Gauge equivalence of the dynamic polarisability and the light shift

1. Premises and conventions

An atom can be coupled to a light wave through the vector potential or through the electric field. We calculate the shift of its ground state with each coupling and show that the two results agree by virtue of the Thomas–Reiche–Kuhn sum rule. We use SI units. The electron has mass m and charge −e, with e > 0. There are four premises.

(a) The atom consists of N nonrelativistic electrons and a nucleus fixed at the origin. Its Hamiltonian is

H₀ = Σ_j p_j²/(2m) + V(r₁, …, r_N).   (1)

The potential energy V is a function of the positions, contains no momentum or spin operators, and is invariant under rotations and inversion.

(b) The light is a classical field of angular frequency ω > 0, linearly polarised along x. It is taken to be uniform over the atom (the electric dipole approximation), and its scalar potential is zero. The x components of the vector potential and of the electric field are

A(t) = −(E₀/ω) sin ωt,   E(t) = −dA/dt = E₀ cos ωt.   (2)

Thus E₀ is the peak amplitude, and the root-mean-square field is E₀/√2.

(c) The eigenstates of H₀, with H₀|n⟩ = W_n|n⟩, form a complete orthonormal set. The ground state |0⟩ is bound and nondegenerate, so the transition frequencies ω_n = (W_n − W₀)/ħ are positive for n ≠ 0. The symbol Σ_n denotes a sum over the excited bound states together with an integral over the continuum.

(d) The response is expanded in powers of E₀. The induced dipole is kept to first order and the energy shift to second order. The frequency ω differs from every discrete ω_n whose state the field couples to the ground state in first order, and 2ω differs from every discrete ω_n whose state it couples to the ground state in second order. If ω lies in the continuum, the integrals are taken as principal values, and the shift and the polarisability denote the real quantities so obtained.

The field couples to the collective operators

X = Σ_j x_j,   P = Σ_j p_jx,   [X, P] = iħN.   (3)

The commutator follows because each electron contributes iħ and operators of different electrons commute. The x component of the dipole moment is d = −eX. Both X and P are symmetric under electron exchange, so they connect antisymmetric states with antisymmetric states, and completeness is needed within that space alone. We write X_n0 = ⟨n|X|0⟩, and likewise for other operators. A nondegenerate eigenstate of an inversion-symmetric Hamiltonian has definite parity. Since X and P are odd, X_00 = P_00 = 0.

2. The two Hamiltonians

Minimal coupling replaces p_jx by p_jx + eA. A uniform A commutes with the momenta, and expansion of the squares gives the velocity-gauge Hamiltonian

H_v = H₀ + (e/m)AP + Ne²A²/(2m).   (4)

The second term is the p·A coupling, which is of first order in E₀. The third is the A² term, which is of second order and is a multiple of the unit operator.

Now introduce the unitary operator

G(t) = exp[ieA(t)X/ħ].   (5)

It commutes with the positions and hence with V. The commutator of X with p_jx is a number, so the commutator expansion of the transformed momentum ends after one step:

G p_jx G† = p_jx + (ieA/ħ)[X, p_jx] = p_jx − eA.

It follows that G H_v G† = H₀. If ψ_v obeys the Schrödinger equation with H_v, then ψ_ℓ = Gψ_v obeys

iħ ∂ψ_ℓ/∂t = [G H_v G† + iħ(∂G/∂t)G†] ψ_ℓ.

The last term in the bracket equals −eX dA/dt = eXE(t). The bracket is therefore the length-gauge Hamiltonian

H_ℓ = H₀ + eXE(t) = H₀ − dE(t).   (6)

3. The light shift as a quasi-energy

Both Hamiltonians depend on time with period τ = 2π/ω. We therefore define the shift through a solution of Floquet form,

ψ(t) = exp(−iWt/ħ) u(t),   u(t + τ) = u(t).

Substitution in the Schrödinger equation gives an eigenvalue problem for the quasi-energy W:

(H − iħ ∂/∂t) u = W u.   (7)

Multiplying u by exp(ikωt), with k an integer, changes W by kħω and leaves ψ unchanged. We remove this freedom by requiring W → W₀ and u → |0⟩ as E₀ → 0. The light shift Δ is the second-order term of W − W₀.

The operator G has period τ and tends to the unit operator as E₀ → 0. It therefore maps a Floquet solution of H_v on to a Floquet solution of H_ℓ with the same W and the same limit at zero field. The two shifts must agree. To find their value, and to see which terms combine to make them agree, we solve (7) by perturbation theory.

Either Hamiltonian has the form H = H₀ + H₁(t) + H₂(t), where H₂ is of second order in E₀ and

H₁(t) = B exp(−iωt) + B† exp(iωt).   (8)

The operator B is of first order and is proportional to X or to P, so that B_00 = 0. Let av[…] denote the average over one period. Write u = |0⟩ + u₁ + u₂ + … and W = W₀ + Δ₁ + Δ + …, and fix the normalisation by av[⟨0|u⟩] = 1. With K = H₀ − W₀ − iħ ∂/∂t, the first and second orders of (7) read

K u₁ = (Δ₁ − H₁)|0⟩,   (9)

K u₂ = (Δ − H₂)|0⟩ + (Δ₁ − H₁)u₁.   (10)

For any periodic vector w we have av[⟨0|Kw⟩] = 0, because ⟨0|(H₀ − W₀) = 0 and the time derivative of a periodic function has zero average. Projecting (9) on ⟨0| and averaging thus gives Δ₁ = av[⟨0|H₁|0⟩] = 0.

The operator K multiplies |n⟩exp(∓iωt) by ħ(ω_n ∓ ω). Equation (9) is therefore solved by

u₁ = −(1/ħ) Σ_n |n⟩ [B_n0 exp(−iωt)/(ω_n − ω) + (B†)_n0 exp(iωt)/(ω_n + ω)].   (11)

The same projection and average, applied to (10), give

Δ = av[⟨0|H₂|0⟩] + av[⟨0|H₁|u₁⟩].

In the last term, the products that oscillate as exp(±2iωt) average to zero. The remaining products pair B† with B and contain |B_n0|² or |(B†)_n0|². These two moduli are equal, because B is a number times a Hermitian operator. Using

1/(ω_n − ω) + 1/(ω_n + ω) = 2ω_n/(ω_n² − ω²),   (12)

we obtain a formula that serves for both gauges:

Δ = av[⟨0|H₂|0⟩] − (2/ħ) Σ_n ω_n |B_n0|²/(ω_n² − ω²).   (13)

4. Two commutator identities

By premise (a), V commutes with X. The kinetic energy gives [p_jx², x_j] = −2iħp_jx, so

[H₀, X] = −(iħ/m)P.   (14)

Between ⟨n| and |0⟩ the left side equals ħω_n X_n0. Hence

P_n0 = imω_n X_n0.   (15)

A second commutator with X, evaluated with (3), gives

[X, [H₀, X]] = −(iħ/m)(iħN) = ħ²N/m.

The left side, written out, is 2XH₀X − X²H₀ − H₀X². Its ground-state expectation value is 2⟨0|X(H₀ − W₀)X|0⟩, and insertion of the complete set of states turns this into 2ħ Σ_n ω_n|X_n0|². Define the oscillator strengths

f_n = 2mω_n|X_n0|²/ħ.   (16)

They are dimensionless and, since ω_n > 0, nonnegative. Equating the two forms of the double commutator yields the Thomas–Reiche–Kuhn sum rule

Σ_n f_n = N.   (17)

5. The length gauge

Comparison of (6) with (8) gives B = B† = eE₀X/2 and H₂ = 0. Equation (11) becomes

u₁ℓ = −(eE₀/2ħ) Σ_n |n⟩ X_n0 [exp(−iωt)/(ω_n − ω) + exp(iωt)/(ω_n + ω)].   (18)

To first order the induced dipole is ⟨d⟩ = −2e Re⟨0|X|u₁ℓ⟩. Both exponentials have the real part cos ωt, so (12) gives

⟨d⟩ = (2e²/ħ) Σ_n [ω_n|X_n0|²/(ω_n² − ω²)] E₀ cos ωt.

The dynamic polarisability is defined by ⟨d⟩ = α(ω)E(t). In terms of the oscillator strengths it is

α(ω) = (e²/m) Σ_n f_n/(ω_n² − ω²).   (19)

For a ground state of zero orbital angular momentum, both the state and H₀ are invariant under spatial rotations, and α is then independent of the direction of polarisation.

The shift follows from (13) with |B_n0|² = e²E₀²|X_n0|²/4:

Δ_ℓ = −(e²E₀²/2ħ) Σ_n ω_n|X_n0|²/(ω_n² − ω²) = −α(ω)E₀²/4.   (20)

This equals −½ av[⟨d⟩E]. A transition with ω_n > ω lowers the ground state, and one with ω_n < ω raises it.

6. The velocity gauge

Define the ponderomotive energy

U_p = e²E₀²/(4mω²).   (21)

The average of sin²ωt is ½, so the A² term of (4) contributes

Δ_AA = (Ne²/2m) av[A²] = NU_p.   (22)

This contribution is positive and does not depend on V.

For the p·A term, write sin ωt = (i/2)[exp(−iωt) − exp(iωt)]. Comparison with (8) gives B = −ieE₀P/(2mω) and B† = −B. By (15),

B_n0 = (eE₀/2)(ω_n/ω)X_n0,   (B†)_n0 = −(eE₀/2)(ω_n/ω)X_n0.   (23)

Each squared matrix element is thus ω_n²/ω² times its length-gauge value. The second term of (13) becomes

Δ_pA = −U_p Σ_n f_n ω_n²/(ω_n² − ω²).   (24)

In the same notation, the length-gauge result (20) reads

Δ_ℓ = −U_p Σ_n f_n ω²/(ω_n² − ω²).   (25)

The two sums are related by the identity

ω_n²/(ω_n² − ω²) = 1 + ω²/(ω_n² − ω²).

State by state, the p·A contribution therefore differs from the length-gauge contribution by −f_nU_p, a term that has no pole at ω = ω_n. Adding (22) and (24), we find for the total shift Δ_v = Δ_AA + Δ_pA

Δ_v = U_p (N − Σ_n f_n) + Δ_ℓ.   (26)

The bracket vanishes by the sum rule (17). Under premises (a) to (d), then,

Δ = Δ_AA + Δ_pA = Δ_ℓ = −α(ω)E₀²/4,   (27)

with α(ω) given by (19). The A² term cancels the sum of the terms −f_nU_p over the whole spectrum.

The induced dipole can be compared in the same way. Since X commutes with G, the dipole operator is −eX in both gauges. Inserting (23) in (11) gives

u₁v = −(eE₀/2ħ) Σ_n |n⟩ X_n0 (ω_n/ω) [exp(−iωt)/(ω_n − ω) − exp(iωt)/(ω_n + ω)].   (28)

In −2e Re⟨0|X|u₁v⟩ the frequencies now appear in the combination

(ω_n/ω)[1/(ω_n − ω) − 1/(ω_n + ω)] = 2ω_n/(ω_n² − ω²),

which is the right side of (12). The velocity gauge thus gives the polarisability (19) term by term.

The amplitudes of the states |n⟩ in (18) and (28) are different. Subtracting them gives

u₁ℓ − u₁v = (eE₀/2ħω)[exp(−iωt) − exp(iωt)] X|0⟩ = (ieA/ħ)X|0⟩,

which is the first-order term of ψ_ℓ = Gψ_v. The amplitude of an unperturbed state and its share in the shift depend on the gauge, whereas the induced dipole and the total shift do not.

7. Low frequency

Let ω₁ be the lowest transition frequency with nonzero strength, and let ω < ω₁. Each term of (19) is its value at ω = 0 multiplied by 1/(1 − ω²/ω_n²). This factor lies between 1 and 1/(1 − ω²/ω₁²), and no term is negative. Hence

α(0) ≤ α(ω) ≤ α(0)/(1 − ω²/ω₁²),   α(0) = (e²/m) Σ_n f_n/ω_n².   (29)

The bounds meet as ω → 0, so Δ tends to −α(0)E₀²/4.

For a static field E_s the perturbation is eE_sX, and time-independent perturbation theory gives the second-order Stark shift

Δ_s = −e²E_s² Σ_n |X_n0|²/(ħω_n) = −α(0)E_s²/2.   (30)

The low-frequency light shift is therefore the static Stark shift at the root-mean-square field E_s = E₀/√2. Equivalently, it is the average of (30) over a cycle of the field. In the velocity gauge this finite limit is the sum of two terms, Δ_AA and Δ_pA, that diverge as 1/ω² with opposite signs at fixed E₀.

8. High frequency

Equations (22) and (24) can be combined as

Δ = U_p [N − R(ω)],   R(ω) = Σ_n f_n ω_n²/(ω_n² − ω²).   (31)

To find the limit of R we add a premise on the spectrum. Above some fixed frequency there are no discrete lines, and the strength in an interval dν of transition frequency is g(ν)dν. The density g is continuously differentiable, with νg(ν) → 0 and ν²g′(ν) → 0 as ν → ∞. A finite set of lines meets this premise with g = 0.

Split R into the part from the window ω/2 ≤ ν ≤ 3ω/2 and the part from outside it. Outside the window, the factor ν²/(ν² − ω²) has modulus at most 9/5, and at each fixed ν it tends to zero as ω → ∞. The strengths have the finite sum N, so this part vanishes in the limit by the dominated convergence theorem.

For large ω the window contains no discrete line. Its contribution is the principal value of ∫ s(ν)dν/(ν − ω), where s(ν) = ν²g(ν)/(ν + ω). The principal value of ∫ dν/(ν − ω) over the symmetric window is zero, so s(ν) may be replaced by s(ν) − s(ω). The window has width ω, and the mean value theorem bounds the modulus of the integral by the largest value of ω|s′| within it. Differentiation gives

s′ = ν²g′/(ν + ω) + [1 − ω²/(ν + ω)²] g.

Since ω ≤ 2ν in the window, ω|s′| ≤ 2(ν²|g′| + νg), which tends to zero. Thus R → 0, and for the dipole Hamiltonians (4) and (6)

Δ/(NU_p) → 1,   ω²α(ω) → −Ne²/m   as ω → ∞.   (32)

This is the Thomson limit, the response of N free electrons. Indeed, a free electron obeys m d²x/dt² = −eE₀ cos ωt, whose oscillating solution is x = eE₀ cos ωt/(mω²). Its dipole −ex equals −e²E(t)/(mω²), and its mean kinetic energy is U_p. In the velocity gauge the limiting shift +NU_p comes from the A² term. In the length gauge it comes from the sum over all transitions, through (17).

9. An incomplete set of states

Suppose that the sums (24) and (25) are restricted to a subset of the states, with total strength F < N, while the A² term keeps the value NU_p. Mark the resulting shifts with a prime. The algebra leading to (26) holds state by state, so

Δ′_v − Δ′_ℓ = (N − F)U_p.   (33)

At fixed E₀ this difference diverges as ω → 0. It vanishes if N is replaced by F in the A² term.

Let every omitted state have ω_n ≥ ω_c, where ω_c > ω. The error Δ′_ℓ − Δ is U_p times the sum of f_nω²/(ω_n² − ω²) over the omitted states. The error Δ′_v − Δ is the same expression with ω_n² in the numerator. The omitted strengths add up to N − F, and therefore

0 < Δ′_ℓ − Δ ≤ (N − F)U_p ω²/(ω_c² − ω²),   Δ′_v − Δ ≥ (N − F)U_p.   (34)

At fixed omitted strength, the length-gauge error tends to zero as the omitted states move to higher energy. The velocity-gauge error remains at least (N − F)U_p.

10. Numerical illustration: a model of Sr ¹S₀ in an optical lattice

Take an atom with N = 38 electrons and a ¹S₀ ground state, as a model of strontium. Its spectrum is represented by three effective lines with assumed round parameters, so the results below belong to the model and are not data for strontium. The assumed transition energies are 2.7 eV, 6 eV and 100 eV. The first two lines have the assumed strengths f₁ = 1.9 and f₂ = 0.1. The sum rule (17) then fixes f₃ = 36.

The lattice is formed by two counterpropagating beams with the same linear polarisation. Each has wavelength λ = 813 nm and intensity I = 5 kW/cm². A single beam has amplitude √(2I/ε₀c), and the atom is placed at an antinode, where the two amplitudes add. With ω = 2πc/λ and h = 2πħ,

E₀ = 2√(2I/ε₀c) = 3.88 × 10⁵ V/m,

ħω = 1.525 eV,   U_p/h = 298.5 kHz.

The photon energy lies below all three transitions. The table lists the terms of (19), (25) and (24). Polarisabilities are in the atomic unit 4πε₀a₀³, where a₀ is the Bohr radius, and each entry is rounded separately.

Line     α (a.u.)     Δ_ℓ/h (kHz)     Δ_pA/h (kHz)
1        283.4        -265.7        -832.7
2        2.2          -2.1          -31.9
3        2.7          -2.5          -10747.1
Sum      288.3        -270.2        -11611.7

The first line supplies most of the length-gauge sum, while the third supplies most of the p·A sum. The A² term is NU_p/h = 11341.5 kHz, which is 42 times the magnitude of the shift. Adding it to the p·A sum gives

Δ_v/h = -270.2 kHz,

in agreement with −α(ω)E₀²/(4h) = -270.2 kHz. The shift is negative, so the ground-state energy is lower at an antinode than at a node, where E₀ = 0.

The static polarisability of the model is α(0) = 197.7 a.u. The ratio α(ω)/α(0) = 1.458 lies between 1 and the upper bound 1.468 set by (29).

The magnitudes of Δ_AA and Δ_pA nearly coincide at low frequency and grow together as 1/ω², while the total shift levels off at the static limit, of magnitude α(0)E₀²/(4h) = 185.3 kHz. The figure shows all three for the model at fixed E₀ = 3.88 × 10⁵ V/m, for photon energies below the first transition at 2.7 eV. The negative p·A term exceeds the positive A² term in magnitude by exactly |Δ_ℓ|, so on the logarithmic scale the two separate visibly only as the resonance is approached.

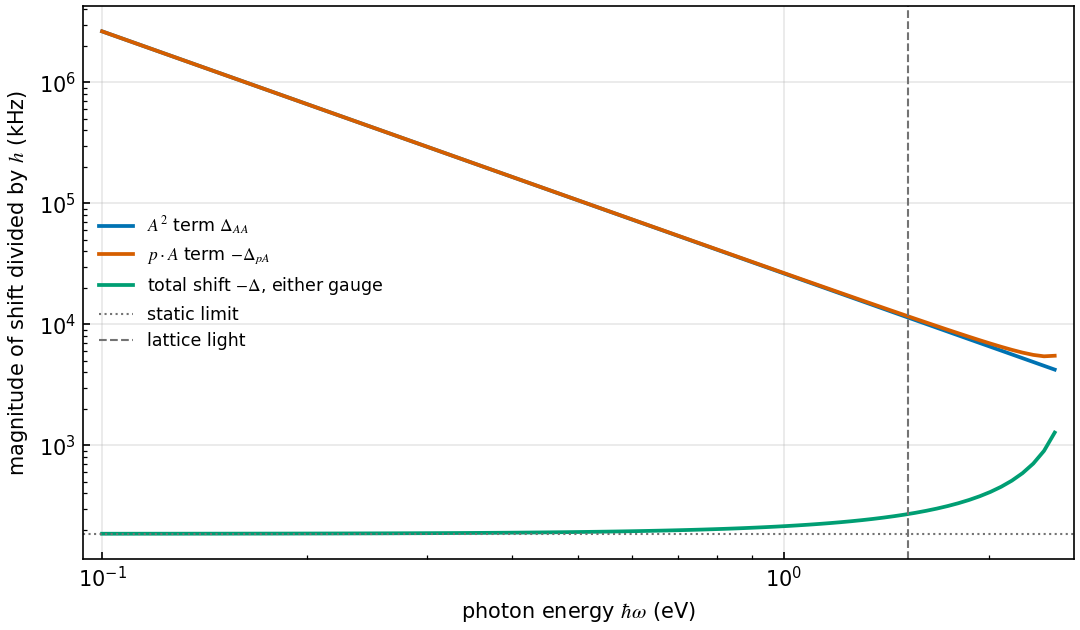

If the first line alone is retained, the length gauge gives Δ′_ℓ/h = -265.7 kHz, whose magnitude is too small by 1.7 percent. The velocity gauge with the full A² term gives Δ′_v/h = 10508.7 kHz, which has the wrong sign. The difference between them, 10774.4 kHz, is the term (N − f₁)U_p/h of (33), which the two omitted lines cancel in the complete sum.